# Sieverts' law with site saturation

## Premises and conventions

A homonuclear diatomic gas dissolves in a solid as separate atoms on interstitial sites:

$$\mathrm{X_2(gas)}\rightleftharpoons 2\,\mathrm{X(site)} .$$

The solid has volume $V_s$ and $N_s$ sites, of which $N$ are occupied. The occupancy is $\theta=N/N_s$ and the site density is $n_s=N_s/V_s$. The concentration $c=n_s\theta$ counts atoms, not molecules. The gas consists of $N_g$ molecules of mass $M$ in a volume $V$, and $p$ is its pressure at equilibrium. We write $\beta=1/k_BT$. The derivation rests on five premises.

1. **Equilibrium.** Gas and solid form a closed system at fixed temperature and volumes, and they exchange atoms freely. Each X atom is either part of a gas molecule or on a site. The numbers $N$, $N_s-N$ and $N_g$ are large enough for Stirling's formula, $\ln N!\simeq N\ln N-N$.
2. **Ideal gas.** The molecules do not interact, and their translation obeys classical statistics. The latter requires $p\Lambda^3/k_BT\ll1$, where $\Lambda=h/\sqrt{2\pi Mk_BT}$ is the thermal wavelength.
3. **Molecule.** Each molecule is in a nondegenerate ${}^1\Sigma_g^+$ electronic state. It is a rigid rotor with levels $k_B\Theta_rJ(J+1)$ and a harmonic oscillator of angular frequency $\omega_v$. Its identical nuclei have spin $I$, with $g=2I+1$ states each, and the populations of even and odd $J$ are in equilibrium with each other.
4. **Sites.** The sites are equivalent, and each holds at most one atom. A dissolved atom is an isotropic three-dimensional harmonic oscillator of angular frequency $\omega_s$, with $g$ nuclear spin states and no electronic degeneracy. Dissolved atoms do not interact.
5. **Rigid host.** The site density, the site energy and $\omega_s$ are independent of $T$, $p$ and $\theta$. The free energy of the host itself is independent of $N$.

The zero of energy is the empty host together with molecules at rest at the minimum of their potential curve. On this scale an atom at the potential minimum of a site has energy $E_e$. Thus $E_e$ includes half the energy needed to break the molecular bond, and it is positive when the site lies above half a molecule in energy.

## The condition of equilibrium

At fixed temperature and volumes the Helmholtz free energy is a minimum. Its variable part is $F=F_s(N)+F_g(N_g)$, the sum of the contributions of the dissolved atoms and of the gas. Conservation of atoms fixes $N+2N_g$, so that $dN_g=-\tfrac12\,dN$. With the chemical potentials $\mu_s=\partial F_s/\partial N$ per atom and $\mu_g=\partial F_g/\partial N_g$ per molecule,

$$\frac{dF}{dN}=\mu_s-\tfrac12\mu_g=0 . \tag{1}$$

Each chemical potential follows from a partition function.

## Chemical potential of the dissolved atoms

For one harmonic mode the sum over levels is a geometric series:

$$\sum_{n=0}^{\infty}e^{-\beta\hbar\omega(n+1/2)}=\frac{e^{-\beta\hbar\omega/2}}{1-e^{-\beta\hbar\omega}} . \tag{2}$$

An atom on a given site has three such modes and $g$ spin states. Its partition function is therefore

$$z=g\,q_s\exp\!\left[-\beta\left(E_e+\tfrac32\hbar\omega_s\right)\right],\qquad q_s=\left(1-e^{-\beta\hbar\omega_s}\right)^{-3}. \tag{3}$$

The atoms are identical and no site holds two, so a configuration is specified by the set of occupied sites. By premise 4 all configurations with the same $N$ have the same statistical weight $z^N$. Counting them gives

$$Z_s=\frac{N_s!}{N!\,(N_s-N)!}\,z^N .$$

We apply Stirling's formula to the three factorials in $F_s=-k_BT\ln Z_s$. The terms linear in the particle numbers cancel, and with $N=\theta N_s$ there remains

$$F_s=N_sk_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)-\theta\ln z\right]. \tag{4}$$

Since $\partial/\partial N=N_s^{-1}\,\partial/\partial\theta$,

$$\mu_s=k_BT\ln\frac{\theta}{(1-\theta)\,z} . \tag{5}$$

The factor $1-\theta$ comes from the count of empty sites. It makes $\mu_s$ rise without bound as the sites fill.

## Chemical potential of the gas

By premise 3 the energy of a molecule is a sum of translational, rotational and vibrational parts, so its partition function is a product. The translational factor is the classical phase-space integral over position and momentum $P$:

$$\frac{V}{h^3}\int_0^\infty4\pi P^2e^{-\beta P^2/2M}\,dP=\frac{V}{h^3}\left(2\pi Mk_BT\right)^{3/2}=\frac{V}{\Lambda^3}. \tag{6}$$

Rotation and nuclear spin are counted together, because exchange of the nuclei must multiply the total wavefunction by $(-1)^{2I}$. In a ${}^1\Sigma_g^+$ state the exchange multiplies the spatial wavefunction by $(-1)^J$. Of the $g^2$ spin states of the pair, $g(g+1)/2$ are symmetric and $g(g-1)/2$ are antisymmetric. A level takes the symmetric spin states when $J+2I$ is even and the antisymmetric ones when it is odd. The combined sum is then $g^2q_r$, with

$$q_r=\sum_{J=0}^\infty w_J\,(2J+1)\,e^{-J(J+1)\Theta_r/T},\qquad w_J=\frac12\left[1+\frac{(-1)^{J+2I}}{g}\right]. \tag{7}$$

For $I=\tfrac12$ the weights are $\tfrac14$ for even $J$ and $\tfrac34$ for odd $J$. When $T\gg\Theta_r$, the unweighted sums over even and over odd $J$ each approach half of the integral $\int_0^\infty(2J+1)e^{-J(J+1)\Theta_r/T}dJ=T/\Theta_r$. The two weights add to one, so in this limit $q_r\simeq T/2\Theta_r$.

The vibrational factor is given by Eq. (2). The internal partition function of the molecule is thus

$$q_{\rm int}=g^2q_r\,q_v\,e^{-\beta\hbar\omega_v/2},\qquad q_v=\left(1-e^{-\beta\hbar\omega_v}\right)^{-1}. \tag{8}$$

For $N_g$ identical molecules obeying classical statistics, $Z_g=(Vq_{\rm int}/\Lambda^3)^{N_g}/N_g!$. Stirling's formula gives

$$F_g=N_gk_BT\left[\ln\frac{N_g\Lambda^3}{Vq_{\rm int}}-1\right].$$

The pressure is $p=-\partial F_g/\partial V=N_gk_BT/V$. Differentiating $F_g$ with respect to $N_g$, and then replacing $N_g/V$ by $p/k_BT$, we obtain

$$\mu_g=k_BT\ln\frac{p\,\Lambda^3}{k_BT\,q_{\rm int}} . \tag{9}$$

## The isotherm

Inserting Eqs. (5) and (9) into Eq. (1) and taking the exponential gives

$$\frac{\theta}{1-\theta}=z\left(\frac{p\,\Lambda^3}{k_BT\,q_{\rm int}}\right)^{1/2}.$$

The right side is the square root of $p$ divided by the pressure $p_0=k_BT\,q_{\rm int}/(\Lambda^3z^2)$. In this quotient the factor $g^2$ of Eq. (8) cancels against the square of the factor $g$ in Eq. (3). The exponentials combine to $\exp[\beta(2E_e+3\hbar\omega_s-\tfrac12\hbar\omega_v)]$. We therefore define the **solution energy** per atom,

$$E_s=E_e+\tfrac32\hbar\omega_s-\tfrac14\hbar\omega_v , \tag{10}$$

which is the ground-state energy of a dissolved atom minus half that of a molecule, zero-point energies included. The result is

$$\boxed{\;\frac{\theta}{1-\theta}=\sqrt{\frac{p}{p_0(T)}}\;} \tag{11}$$

with

$$p_0(T)=\frac{k_BT}{\Lambda^3}\,\frac{q_r\,q_v}{q_s^{\,2}}\,\exp\!\left(\frac{2E_s}{k_BT}\right). \tag{12}$$

The square root in Eq. (11) and the factor 2 in the exponent of Eq. (12) both come from the two atoms that one molecule supplies.

This stationary point is the minimum of $F$. Differentiating $dF/dN$ once more, with $dN_g=-\tfrac12\,dN$, gives

$$\frac{d^2F}{dN^2}=k_BT\left[\frac{1}{N_s\theta(1-\theta)}+\frac{1}{4N_g}\right]>0 ,$$

so $F$ is convex and has no second stationary point. Solving Eq. (11) for the occupancy yields

$$\theta=\frac{\sqrt p}{\sqrt p+\sqrt{p_0}},\qquad c=\frac{n_s\sqrt p}{\sqrt p+\sqrt{p_0}} . \tag{13}$$

These equations hold under premises 1 to 5 for any occupancy between 0 and 1. The isotherm passes through $\theta=\tfrac12$ at $p=p_0$.

## Dilute limit and saturation

For $p\ll p_0$ the expansion of Eq. (13) is $\theta=\sqrt{p/p_0}-p/p_0+\dots$. Its first term is **Sieverts' law**,

$$c=K_s\sqrt p,\qquad K_s=\frac{n_s}{\sqrt{p_0}}=n_s\,q_s\left(\frac{\Lambda^3}{k_BT\,q_rq_v}\right)^{1/2}e^{-E_s/k_BT}. \tag{14}$$

The departure from this law follows from Eq. (11). Multiplying that equation by $n_s(1-\theta)$ gives the first relation below, and differentiating its logarithm gives the second:

$$c=(1-\theta)\,K_s\sqrt p,\qquad\left(\frac{\partial\ln c}{\partial\ln p}\right)_T=\frac{1-\theta}{2}. \tag{15}$$

The concentration thus falls short of the Sieverts value by the fraction $\theta$. The pressure exponent decreases from $\tfrac12$ in the dilute limit, through $\tfrac14$ at half filling, toward zero. For $p\gg p_0$ the empty fraction is $1-\theta\simeq\sqrt{p_0/p}$, and $c$ saturates at $n_s$. Raising $\theta$ from $\tfrac1{10}$ to $\tfrac9{10}$ takes $\theta/(1-\theta)$ from $\tfrac19$ to $9$, and so requires a pressure ratio of $9^4$.

## Temperature dependence

Define $\Delta h=\tfrac12\,d\ln p_0/d\beta$. In Eq. (12) the factor $k_BT/\Lambda^3$ is proportional to $\beta^{-5/2}$. The other derivatives are mean thermal energies:

$$-\frac{d\ln q_r}{d\beta}=u_r,\qquad-\frac{d\ln q_v}{d\beta}=u(\omega_v),\qquad-\frac{d\ln q_s}{d\beta}=3u(\omega_s).$$

Here $u(\omega)=\hbar\omega/(e^{\beta\hbar\omega}-1)$, and $u_r$ is the average of $k_B\Theta_rJ(J+1)$ with the terms of Eq. (7) as weights. Collecting the contributions,

$$\Delta h=E_s+3u(\omega_s)-\tfrac12\left[\tfrac52k_BT+u_r+u(\omega_v)\right]. \tag{16}$$

This is the mean energy of a dissolved atom minus half the enthalpy of a gas molecule. Because the rigid host does not change volume, it is the enthalpy of solution per atom. By Eq. (14) the slope of $\ln K_s$ against $1/T$ is $-\Delta h/k_B$. Differentiating the logarithm of Eq. (11) at fixed pressure, with $d\beta/dT=-1/k_BT^2$, gives

$$\left(\frac{\partial\theta}{\partial T}\right)_p=\theta(1-\theta)\,\frac{\Delta h}{k_BT^2}. \tag{17}$$

Heating at fixed pressure therefore fills the sites if $\Delta h>0$ and empties them if $\Delta h<0$. Lowering the pressure empties them in either case.

## Several families of sites

Let the solid contain several families of sites, each satisfying premises 4 and 5, with no interaction between families. Their free energies add, so Eq. (1) holds for each family separately. Family $i$, of density $n_i$, obeys Eq. (11) with its own $p_{0,i}$, and the total concentration is

$$c_{\rm tot}=\sum_i\frac{n_i\sqrt p}{\sqrt p+\sqrt{p_{0,i}}} . \tag{18}$$

This sum reduces to Sieverts' law when $p$ is much less than the smallest $p_{0,i}$. Consider regular sites together with deep sites, labelled $t$, that have the same $\omega_s$ and a solution energy $E_t<E_s$. Equations (12) and (11) give

$$p_{0,t}=p_0\,e^{-2\beta(E_s-E_t)},\qquad\frac{\theta_t}{1-\theta_t}=\frac{\theta}{1-\theta}\,e^{\beta(E_s-E_t)} . \tag{19}$$

If $E_s-E_t\gg k_BT$, the deep sites can approach saturation while the regular sites are still dilute.

## Illustration: hydrogen in a model of aluminium at 700 K

We represent solid aluminium by a rigid face-centred cubic metal whose regular sites are the eight tetrahedral interstices of each cubic cell. The hydrogen atom has the given mass 1.008 amu and $I=\tfrac12$. All parameters in the following table are assumed round values, so the results describe the model and are not data for aluminium.

| Assumed parameter | Value |
|---|---|
| Cubic cell edge $a$ | 0.4 nm |
| Solution energy of regular sites, $E_s$ | 0.7 eV |
| Vibrational quantum on any site, $\hbar\omega_s$ | 0.1 eV |
| Vibrational quantum of the molecule, $\hbar\omega_v$ | 0.5 eV |
| Rotational temperature $\Theta_r$ | 85 K |
| Solution energy of deep sites, $E_t$ | −0.5 eV |
| Density of deep sites, $n_t$ | 1 × 10²² m⁻³ |

The density of regular sites is $n_s=8/a^3$ = 1.25 × 10²⁹ m⁻³. At 700 K, $k_BT$ = 60.3 meV and $\Lambda$ = 0.0465 nm, so that $k_BT/\Lambda^3$ = 9.63 × 10¹⁰ Pa. The partition functions are $q_r$ = 4.29, $q_v$ = 1.00025 and $q_s$ = 1.89, and the exponential in Eq. (12) equals 1.20 × 10¹⁰. Equations (12) and (14) then give $p_0$ = 1.40 × 10²¹ Pa and $K_s$ = 3.35 × 10¹⁸ $\mathrm{m^{-3}\,Pa^{-1/2}}$.

Since $p_0\Lambda^3/k_BT$ = 1.45 × 10¹⁰, this $p_0$ is a constant of the isotherm and not a pressure that premise 2 admits. That premise keeps $p$ below $k_BT/\Lambda^3$, and Eq. (11) then keeps $\theta$ below 8.3 × 10⁻⁶. By Eq. (15), the regular sites follow Sieverts' law to within this fraction throughout the range of the premises.

For the deep sites Eq. (19) gives $p_{0,t}$ = 7330 Pa. The next table lists both families at four pressures, with $c_t=n_t\theta_t$. Its last column is the Sieverts value for the deep sites, with $K_t=n_t/\sqrt{p_{0,t}}$. At the highest pressure $p\Lambda^3/k_BT$ = 1.0 × 10⁻⁶, so the condition for classical statistics is met in every row.

| $p$ (Pa) | $\theta$ | $c$ (m⁻³) | $\theta_t$ | $c_t$ (m⁻³) | $K_t\sqrt p$ (m⁻³) |
|---|---|---|---|---|---|
| 1 × 10⁻⁵ | 8.47 × 10⁻¹⁴ | 1.06 × 10¹⁶ | 3.69 × 10⁻⁵ | 3.69 × 10¹⁷ | 3.69 × 10¹⁷ |
| 1 | 2.68 × 10⁻¹¹ | 3.35 × 10¹⁸ | 0.0115 | 1.15 × 10²⁰ | 1.17 × 10²⁰ |
| 1000 | 8.47 × 10⁻¹⁰ | 1.06 × 10²⁰ | 0.270 | 2.70 × 10²¹ | 3.69 × 10²¹ |
| 1 × 10⁵ | 8.47 × 10⁻⁹ | 1.06 × 10²¹ | 0.787 | 7.87 × 10²¹ | 3.69 × 10²² |

Although $n_t/n_s$ is 8.0 × 10⁻⁸, the deep sites hold more hydrogen than the regular sites in every row. At the highest pressure they are more than half full. Sieverts' law overestimates their content there by a factor of 4.69, and their pressure exponent has fallen to 0.107.

The deep sites bend away from their Sieverts line around $p_{0,t}$, where they are half full, and level off at $n_t$, while the regular sites keep the slope $\tfrac12$. The curves show Eq. (13) for each family at 700 K on logarithmic axes, continued beyond the highest pressure of the table. They cross at 8.4 × 10⁶ Pa, above which the regular sites of the model hold more hydrogen than the deep sites.

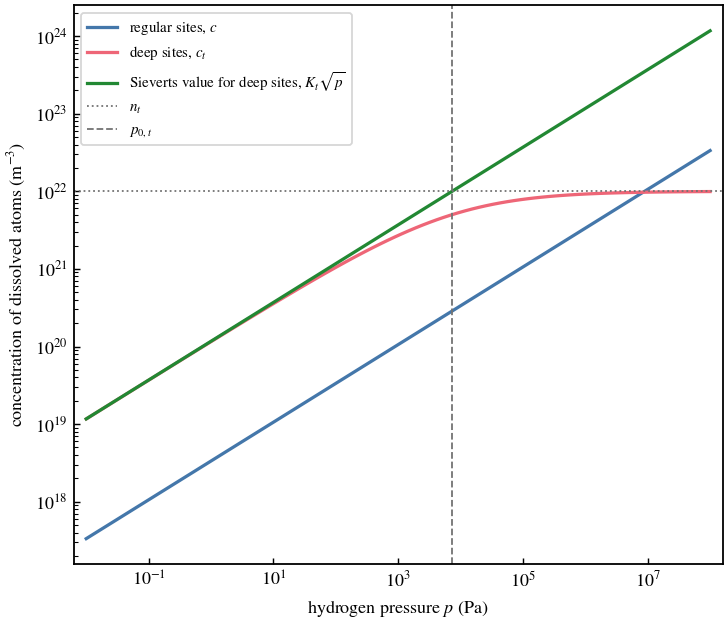

Equation (16) gives $\Delta h$ = 0.666 eV for the regular sites and −0.534 eV for the deep sites. By Eq. (17), a small rise in temperature at fixed pressure adds hydrogen to the first family and removes it from the second.

Finally, let a volume $V_s$ = 1000 cm³ of the model metal be equilibrated at 1 × 10⁵ Pa and then baked at 700 K until it reaches equilibrium with 1 × 10⁻⁵ Pa of hydrogen. The content of the regular sites falls by a factor of 1.00 × 10⁵, the square root of the pressure ratio. That of the deep sites falls by the smaller factor 2.13 × 10⁴, because they start partly saturated. Each two atoms that leave form one molecule, so a drop $\Delta c_{\rm tot}$ releases $\tfrac12V_s\,\Delta c_{\rm tot}$ = 4.46 × 10¹⁸ molecules. At a reference temperature of 300 K this is a gas load of 0.0185 Pa m³.